# How germanium spreads over the higher germanes

Monogermane in hydrogen can build longer molecules by the exchange

$$\mathrm{Ge}_n\mathrm{H}_{2n+2}+\mathrm{GeH_4}\rightleftharpoons \mathrm{Ge}_{n+1}\mathrm{H}_{2n+4}+\mathrm{H_2},\qquad n=1,2,3,\dots$$

Let $x_n$ be the mole fraction of $\mathrm{Ge}_n\mathrm{H}_{2n+2}$, all isomers counted together, and $x_{\mathrm H}$ that of $\mathrm{H_2}$. Two premises define the model:

- The gas is ideal, and every exchange step is at equilibrium. No equilibrium with solid germanium is required, so the equilibrium is partial.
- Every step has the same dimensionless equilibrium constant $K$ at the given temperature.

The result to be derived, twice, is

$$\boxed{x_n=x_1r^{\,n-1},\qquad r=\frac{Kx_1}{x_{\mathrm H}},\qquad g\equiv\sum_{n\ge1}n\,x_n=\frac{x_1}{(1-r)^2}\quad(r<1)}$$

Here $g$ counts moles of gaseous germanium atoms per mole of gas. At fixed temperature, $x_1$ and $x_{\mathrm H}$, none of these quantities depends on the total pressure.

## Route 1: climb the ladder with mass action

For an ideal gas at total pressure $p$, each partial pressure is a mole fraction times $p$. Equilibrium of step $n$ reads

$$K=\frac{(x_{n+1}p)(x_{\mathrm H}p)}{(x_np)(x_1p)}.$$

**Pause and predict.** What happens to $p$?

Two molecules stand on each side of the reaction, so $p$ cancels:

$$K=\frac{x_{n+1}x_{\mathrm H}}{x_nx_1}\quad\Longrightarrow\quad \frac{x_{n+1}}{x_n}=\frac{Kx_1}{x_{\mathrm H}}=r.$$

The right-hand side does not contain $n$. Starting from $x_1$ and multiplying by $r$ a total of $n-1$ times gives

$$x_n=x_1r^{\,n-1}.$$

**Pause and predict.** To count germanium atoms, should you add the $x_n$ or the $n\,x_n$?

A molecule of length $n$ carries $n$ germanium atoms, so the atom count needs $n\,x_n$. Define two sums for $0<r<1$:

$$S_0=\sum_{n\ge1}r^{\,n-1},\qquad S_1=\sum_{n\ge1}n\,r^{\,n-1}.$$

Subtracting $rS_0$ from $S_0$ leaves the first term, so $S_0=1/(1-r)$. Subtracting $rS_1$ from $S_1$ leaves one copy of each power:

$$S_1-rS_1=1+r+r^2+\dots=S_0\quad\Longrightarrow\quad S_1=\frac{1}{(1-r)^2}.$$

The germane molecules therefore add up to $x_1/(1-r)$, and their germanium atoms to

$$g=x_1S_1=\frac{x_1}{(1-r)^2}.$$

For $r\ge1$ the terms $n\,x_1r^{\,n-1}$ do not tend to zero and the sum diverges. This is where the condition $r<1$ comes from.

## Route 2: count the ways to cut a row of atoms

This route writes no equilibrium condition for an individual step. It takes a closed gas and finds its most probable state.

Let the gas hold $M$ germanium atoms in $N$ germane molecules, together with $N_{\mathrm H}$ molecules of $\mathrm{H_2}$. Let $N_n$ be the number of germane molecules of length $n$, so that

$$\sum_nN_n=N,\qquad \sum_nn\,N_n=M.$$

**Pause and predict.** The numbers of germanium and hydrogen atoms are conserved. Which number of molecules is conserved as well?

The number of hydrogen atoms is

$$\sum_n(2n+2)N_n+2N_{\mathrm H}=2M+2(N+N_{\mathrm H}).$$

Since $M$ is fixed, $J=N+N_{\mathrm H}$ is fixed too.

### The statistical weight

Let $q_n$ and $q_{\mathrm H}$ be the molecular partition functions in the volume $V$, with all energies measured from the separated atoms. Isomers are summed within $q_n$. For the ideal gas, a set of numbers $\{N_n\}$ has the weight

$$W=\frac{q_{\mathrm H}^{\,J-N}}{(J-N)!}\prod_n\frac{q_n^{\,N_n}}{N_n!}.$$

The common equilibrium constant means $K=q_{n+1}q_{\mathrm H}/(q_nq_1)$ for every $n$. Hence

$$q_n=q_1\left(\frac{Kq_1}{q_{\mathrm H}}\right)^{n-1}.$$

**Pause and predict.** Insert this into $W$. Do the partition functions favour one set $\{N_n\}$ over another with the same $N$?

They do not. The exponents $(n-1)N_n$ add up to $M-N$, so all the partition functions together give

$$q_1^{\,N}\left(\frac{Kq_1}{q_{\mathrm H}}\right)^{M-N}q_{\mathrm H}^{\,J-N}=K^{M-N}q_1^{\,M}q_{\mathrm H}^{\,J-M}.$$

At fixed $N$, the factor $\prod_n1/N_n!$ alone distinguishes the sets.

### The cutting picture

Place $M$ atoms in a row and cut the row at $N-1$ of its $M-1$ gaps. This produces $N$ ordered pieces in $\binom{M-1}{N-1}$ ways. A given set $\{N_n\}$ arises from $N!/\prod_nN_n!$ of these cuttings. Therefore

$$\sum_{\{N_n\}}\prod_n\frac1{N_n!}=\frac1{N!}\binom{M-1}{N-1}.$$

Try it with 6 atoms in 3 pieces. The sets 4+1+1, 3+2+1 and 2+2+2 arise in 3, 6 and 1 ways. Their sum is 10, which is $\binom52$.

All cuttings at fixed $N$ are equally probable. If the first piece has length $n$, the remaining $M-n$ atoms form $N-1$ pieces, so its probability is

$$P(n)=\binom{M-n-1}{N-2}\bigg/\binom{M-1}{N-1}.$$

From this,

$$P(1)=\frac{N-1}{M-1},\qquad \frac{P(n+1)}{P(n)}=\frac{M-N-n+1}{M-n-1}.$$

**Pause and predict.** Let $M$ and $N$ grow in proportion while $n$ stays fixed. What law appears?

Both expressions tend to constants:

$$P(1)\to\frac NM,\qquad \frac{P(n+1)}{P(n)}\to1-\frac NM\equiv\rho.$$

So $P(n)=(1-\rho)\rho^{\,n-1}$, a geometric law. It remains to find $\rho$.

### The most probable number of molecules

Summing $W$ over all sets at fixed $N$ gives, apart from factors without $N$,

$$Z(N)\propto\frac{K^{-N}}{N!\,(J-N)!}\binom{M-1}{N-1}.$$

The ratio of neighbouring terms is

$$\frac{Z(N+1)}{Z(N)}=\frac{(M-N)(J-N)}{K\,N(N+1)}.$$

It falls as $N$ rises, so $Z$ has a single peak, located where the ratio passes through 1. For large numbers this means

$$(M-N)(J-N)=KN^2.$$

Near the peak, the second derivative of $\ln Z$ is, to leading order,

$$-\left(\frac1{M-N}+\frac1{J-N}+\frac2N\right).$$

Its magnitude exceeds $2/N$. The standard deviation of $N$ is then below $\sqrt{N/2}$, and the relative spread vanishes as the gas is made larger. The peak thus fixes the composition.

**Pause and predict.** Can you recognise $r$ in the peak condition?

Use $M-N=\rho M$ and $J-N=N_{\mathrm H}$. The number of monogermane molecules is

$$N_1=N(1-\rho)=\frac{N^2}{M}.$$

The peak condition becomes $\rho MN_{\mathrm H}=KMN_1$, or

$$\rho=\frac{KN_1}{N_{\mathrm H}}=\frac{Kx_1}{x_{\mathrm H}}=r.$$

The geometric law gives $N_n=N_1r^{\,n-1}$. Since $N=M(1-r)$, the relation $N_1=N(1-r)$ gives $M=N_1/(1-r)^2$. Dividing both by the total number of molecules yields the boxed result.

Pressure drops out here too, because the number of molecules $J$ is conserved. Each partition function is proportional to $V$, and the weight contains $J$ of them. The common factor $V^J$ does not depend on $N$, so changing the volume does not move the peak.

## From a feed composition to the distribution

Now take a feed of 5 percent $\mathrm{GeH_4}$ in $\mathrm{H_2}$ at 650 K. Keep all germanium in the gas and admit no species other than the germanes and $\mathrm{H_2}$. For this model, the standard Gibbs energy is assumed to fall by 4 kJ/mol in every exchange step. Then

$$K=\exp\left(-\frac{\Delta G^\circ}{RT}\right),$$

which gives $K$ = 2.10.

**Pause and predict.** Is $x_1$ still equal to the feed fraction of monogermane?

It is not, because longer molecules now hold part of the germanium. The exchanges conserve the number of molecules, so $g$ equals the feed fraction of $\mathrm{GeH_4}$. The balances are

$$x_1=g(1-r)^2,\qquad x_{\mathrm H}=1-\frac{x_1}{1-r}=1-g(1-r).$$

Inserting them into $r\,x_{\mathrm H}=Kx_1$ gives

$$r\,[1-g(1-r)]=Kg(1-r)^2.$$

Collecting powers of $r$,

$$g(1-K)r^2+(1-g+2Kg)r-Kg=0.$$

For $0<g<1$, the left side is $-Kg$ at $r=0$ and 1 at $r=1$. A quadratic with opposite signs at the two ends has one root between them. That root is

$$r=\frac{2Kg}{1-g+2Kg+\sqrt{(1-g)^2+4Kg}}.$$

The feed therefore satisfies $r<1$ by itself. No pressure enters this equation, so at fixed temperature and feed composition the whole distribution is independent of pressure.

The model gives $r$ = 0.0908, $x_1$ = 0.0413 and $x_{\mathrm H}$ = 0.955. The shares of germanium atoms follow from $n\,x_n/g$:

| $n$ | Molecule | $x_n$ | Share of Ge atoms (percent) |
|---|---|---|---|
| 1 | $\mathrm{GeH_4}$ | 0.0413 | 82.7 |
| 2 | $\mathrm{Ge_2H_6}$ | 0.00375 | 15.0 |
| 3 | $\mathrm{Ge_3H_8}$ | 3.41 × 10⁻⁴ | 2.04 |
| 4 | $\mathrm{Ge_4H_{10}}$ | 3.09 × 10⁻⁵ | 0.247 |

All higher germanes together hold the share $1-(1-r)^2$, which is 17.3 percent of the germanium atoms. These values belong to the model with its assumed Gibbs energy.

The feed fraction $g$ is varied in the plot, which shows the shares of germanium atoms in the first four germanes at 650 K, with the Gibbs energy still falling by 4 kJ/mol per step. As the feed becomes richer, monogermane loses germanium to the longer molecules. Digermane draws level with it at $r=1/2$, which corresponds to a feed of 64.6 percent.

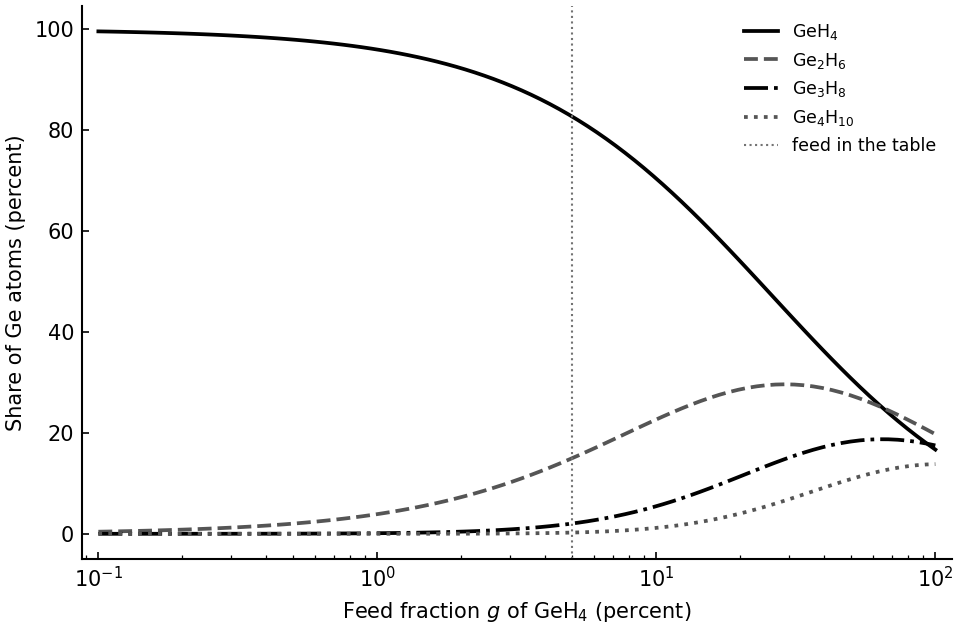

**Last prediction.** Double the pressure at the same temperature and feed composition. What changes?

The mole fractions and shares stay the same. The germanium atoms per volume, $g\,p/(RT)$ in moles, double because the gas is twice as dense.

## What each route assumes

**Both routes** assume an ideal gas, one temperature, the same $K$ for every step, and chain lengths without an upper limit. Isomers of equal length are counted as one species.

**Route 1** assumes that each exchange step satisfies its law of mass action. It needs neither a closed vessel nor a balance of atoms: given $x_1$ and $x_{\mathrm H}$, it fixes every other $x_n$. Summing over all lengths adds the condition $r<1$.

**Route 2** assumes a closed gas in thermal equilibrium over all its divisions into germanes and $\mathrm{H_2}$, with germanium and hydrogen atoms conserved. It uses ideal-gas partition functions and the limit of large molecule numbers. The condition $r<1$ is then a consequence, since $r=1-N/M$ and $N>0$.

**The feed calculation** adds that no germanium leaves the gas, that no further species take part, and that the Gibbs energy of each step has its assumed value.